\section*{Problem: extra HCl downstream of a GaAs source}

A closed parcel of ideal gas touches solid GaAs at fixed temperature and volume. Its partial pressures are
\begin{equation}
\begin{aligned}
p_{\mathrm{GaCl}}&=100\ \mathrm{Pa}, & p_{\mathrm{As_4}}&=50\ \mathrm{Pa},\\
p_{\mathrm{H_2}}&=20000\ \mathrm{Pa}, & p_{\mathrm{HCl}}&=200\ \mathrm{Pa}.
\end{aligned}
\end{equation}
The one reaction in the model is
\begin{equation}
\mathrm{GaCl}+\tfrac14\mathrm{As_4}+\tfrac12\mathrm{H_2}\rightleftharpoons\mathrm{GaAs(s)}+\mathrm{HCl}.
\end{equation}
The solid has unit activity, and its volume is disregarded. The assumed log supersaturation is $s_0=0.1$, where $s=\ln(K/Q)$ and
\begin{equation}
Q=\frac{p_{\mathrm{HCl}}/p^\circ}{(p_{\mathrm{GaCl}}/p^\circ)(p_{\mathrm{As_4}}/p^\circ)^{1/4}(p_{\mathrm{H_2}}/p^\circ)^{1/2}},
\end{equation}
with $p^\circ$ the standard pressure. Before any deposition, $\delta=10$ Pa of HCl is injected; temperature, volume and the other partial pressures stay fixed.

Find (a) the GaCl pressure $x$ consumed on reaching equilibrium, to first order in $s$; (b) the fraction of GaCl deposited; (c) the injection $\delta^*$ that stops deposition.

\section*{Solution}

\textbf{Step 1: the new driving force.} \emph{Predict: does injected HCl raise or lower $s$?}

HCl stands in the numerator of $Q$, so $s$ falls:
\begin{equation}
s_1=s_0-\ln\!\left(1+\frac{\delta}{p_{\mathrm{HCl}}}\right)=0.0512.
\end{equation}

\textbf{Step 2: the equilibrium condition.} \emph{Predict: if GaCl loses $x$, what do the other gases lose or gain?}

At fixed temperature and volume, pressures change in proportion to moles: As$_4$ loses $x/4$, H$_2$ loses $x/2$ and HCl gains $x$. Write $p'_{\mathrm{HCl}}=p_{\mathrm{HCl}}+\delta=210$ Pa. Equilibrium requires $\ln Q$ to rise by $s_1$:
\begin{equation}
\begin{aligned}
s_1={}&\ln\!\left(1+\frac{x}{p'_{\mathrm{HCl}}}\right)-\ln\!\left(1-\frac{x}{p_{\mathrm{GaCl}}}\right)\\
&-\frac14\ln\!\left(1-\frac{x}{4p_{\mathrm{As_4}}}\right)-\frac12\ln\!\left(1-\frac{x}{2p_{\mathrm{H_2}}}\right).
\end{aligned}
\end{equation}

\textbf{Step 3: linearise.} \emph{Predict: why will As$_4$ carry a factor $1/16$?}

Its coefficient $1/4$ enters twice, once as the exponent in $Q$ and once as the share of $x$. Likewise H$_2$ carries $(1/2)^2=1/4$. To first order, $s_1=Dx$, so
\begin{equation}
x=\frac{s_1}{D},\qquad D=\frac1{p_{\mathrm{GaCl}}}+\frac1{p'_{\mathrm{HCl}}}+\frac1{16p_{\mathrm{As_4}}}+\frac1{4p_{\mathrm{H_2}}}.
\end{equation}

\textbf{Step 4: insert the numbers.} In the order of the terms above,
\begin{equation}
\begin{aligned}
D&=(10+4.76+1.25+0.0125)\ \mathrm{kPa^{-1}}\\
&=16.0\ \mathrm{kPa^{-1}}.
\end{aligned}
\end{equation}
(a) The consumed pressure is
\begin{equation}
x=\frac{0.0512}{16.0\ \mathrm{kPa^{-1}}}=3.20\ \mathrm{Pa}.
\end{equation}
(b) The deposited fraction is $x/p_{\mathrm{GaCl}}=3.20\,\%$.

\emph{Predict: what would $x$ be without the injection?} Using $s_0$ and the original $p_{\mathrm{HCl}}$ gives 6.15 Pa. The injection therefore lowers the yield, although it also reduces the term $1/p'_{\mathrm{HCl}}$ in $D$.

\textbf{Step 5: stop deposition.} \emph{Predict the condition on $s_1$.}

(c) Setting $s_1=0$ gives $x=0$ and
\begin{equation}
\delta^*=p_{\mathrm{HCl}}\left(e^{s_0}-1\right)=21.0\ \mathrm{Pa}.
\end{equation}

\textbf{Check.} Solving the logarithmic equation of Step 2 numerically gives $x=3.17$ Pa. The linear result is higher by 0.85\,\%.

Step 5 is the right-hand end of this plot, which shows the consumed pressure $x$ against the injection $\delta$ at fixed $s_0=0.1$, with the other initial pressures as given. Both the linear result and the full solution fall as HCl is added and approach zero at $\delta^*=21.0$ Pa. The gap between them is widest without injection and closes towards $\delta^*$.

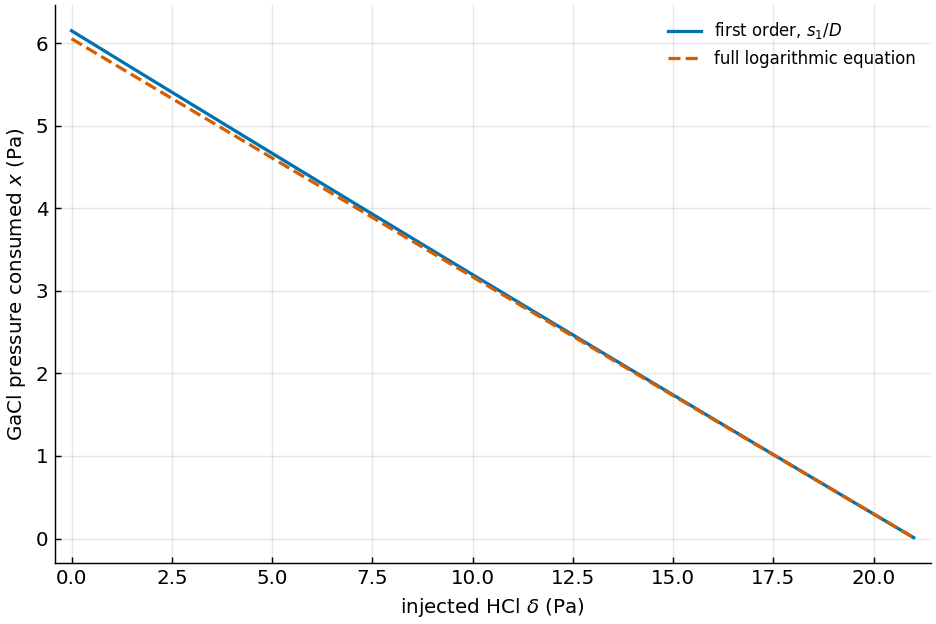

